# The crosses that refuse to move

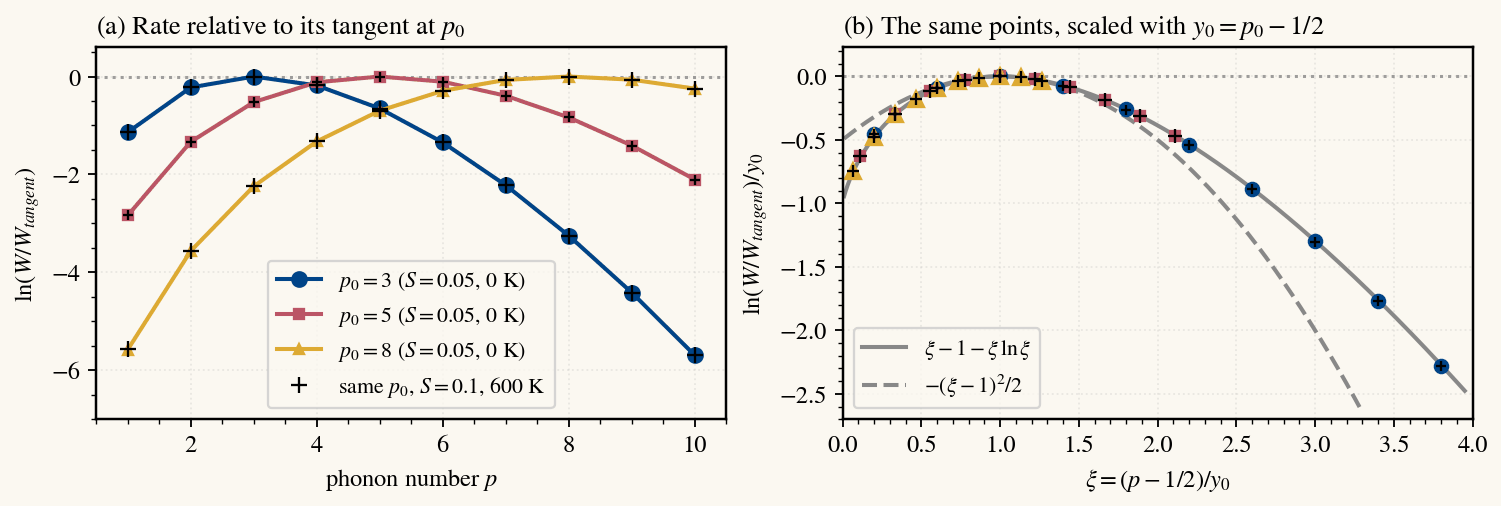

The new plot is back. It tests the energy-gap law, which treats the logarithm of a decay rate as a straight line in the energy gap. The rate $W(p)$ belongs to a model f-shell ion that loses its excitation without light, by emitting $p$ phonons of one sharp frequency. The parameters are round numbers, not those of a real crystal.

The method has one setting to choose, the phonon number $p_0$ where the line touches $\ln W$. Panel (a) shows what is left after subtracting that line, so zero means that the line is exact.

What caught my eye is the black crosses. They come from a second calculation, with twice the coupling strength $S$ and at 600 K instead of 0 K. Yet each one sits on its coloured marker. Where did the coupling and the heat go?

## A sum without $S$ or $T$

My guess is that they only tilt the line, and the tilt has been subtracted.

For weak coupling, one more phonon in the gap changes the rate by

$$\frac{W(p+1)}{W(p)}=\frac{x}{p},\qquad x=S(n+1),$$

where $n$ is the mean number of thermal phonons in the mode. The $1/p$ comes from the factorial in the Poisson distribution of emitted phonons. In this rule, $S$ and the temperature enter only through $x$.

The tangent has a fixed ratio per step instead. Just below $p_0$ the true ratio is $x/(p_0-1)$, just above it is $x/p_0$, and the tangent takes $x/y_0$ with $y_0=p_0-\tfrac12$. So for each step up from $p$, the rate changes relative to the line by

$$\frac{x/p}{x/y_0}=\frac{y_0}{p}.$$

The $x$ is gone. For a step down, from $p+1$ to $p$, the factor is $p/y_0$.

There is a good place to test this: the blue and yellow curves nearly meet at $p=5$. Blue has come two steps up from its touching point, yellow three steps down from its own. The predicted rates relative to the two lines are

- blue: $\dfrac{2.5}{3}\times\dfrac{2.5}{4}=0.52$
- yellow: $\dfrac{7}{7.5}\times\dfrac{6}{7.5}\times\dfrac{5}{7.5}=0.50$

I read the height of the meeting point off the left axis and took its exponential: about one half. The sum works, and it needed neither $S$ nor a temperature.

It also explains why every curve stays below zero. Going up from $p_0$, each factor $y_0/p$ is less than one. Going down, each factor $p/y_0$ is less than one too. The line overestimates the rate on both sides.

The change in tilt itself is large. For $p_0=5$, the line drops by a factor $4.5/0.05=90$ per phonon in the first calculation. At 600 K, $n=0.367$, so $x=0.1\times1.367=0.137$ and the factor is only 33. The bend simply doesn't notice.

The cancellation isn't perfect. A hot crystal also allows routes in which a thermal phonon is absorbed and an extra one emitted, and the $x/p$ rule leaves these out. They move the leftmost yellow point by 0.007, far less than the size of its marker. With strong coupling I couldn't ignore them.

## What $p_0$ does

So $S$ and $T$ set the slope, and $p_0$ sets how quickly the line goes wrong. Panel (b) shows that this is almost a pure change of scale: divide both the distance from zero phonons (less a half) and the logarithmic error by $y_0$, and the three colours fall close to one curve.

Near its top, that curve is the dashed parabola. Undoing the scaling gives

$$\ln\frac{W}{W_{\text{tangent}}}\approx-\frac{(p-p_0)^2}{2y_0}.$$

The line is therefore wrong by a factor of two after roughly $\sqrt{2y_0\ln2}$ steps. That is 1.9 steps for $p_0=3$ and 3.2 for $p_0=8$, which fits the two steps and three steps at the meeting point. A tangent placed at a larger phonon number stays useful over more phonons, but the reach grows only as a square root.

The parabola has its own limit. At $\xi=3$ the dashed curve is at $-2$. For blue, $y_0=2.5$, so this would mean an error of $e^{5}\approx150$. The blue circle at the same $\xi$ lies much higher; multiplying its height by 2.5 and taking the exponential, I get an error below 30. Far to the right, the line is bad, but the parabola makes it look worse than it is.

Now I can choose the setting. Suppose I need one line for $p=3$ to $8$. In panel (a) I compare the lowest point of each colour within that range. Blue fails at the right end and yellow at the left, each by much more than salmon does at either end. So the touching point goes near the middle, and I can make that choice before knowing the coupling or the temperature, as long as the coupling is weak.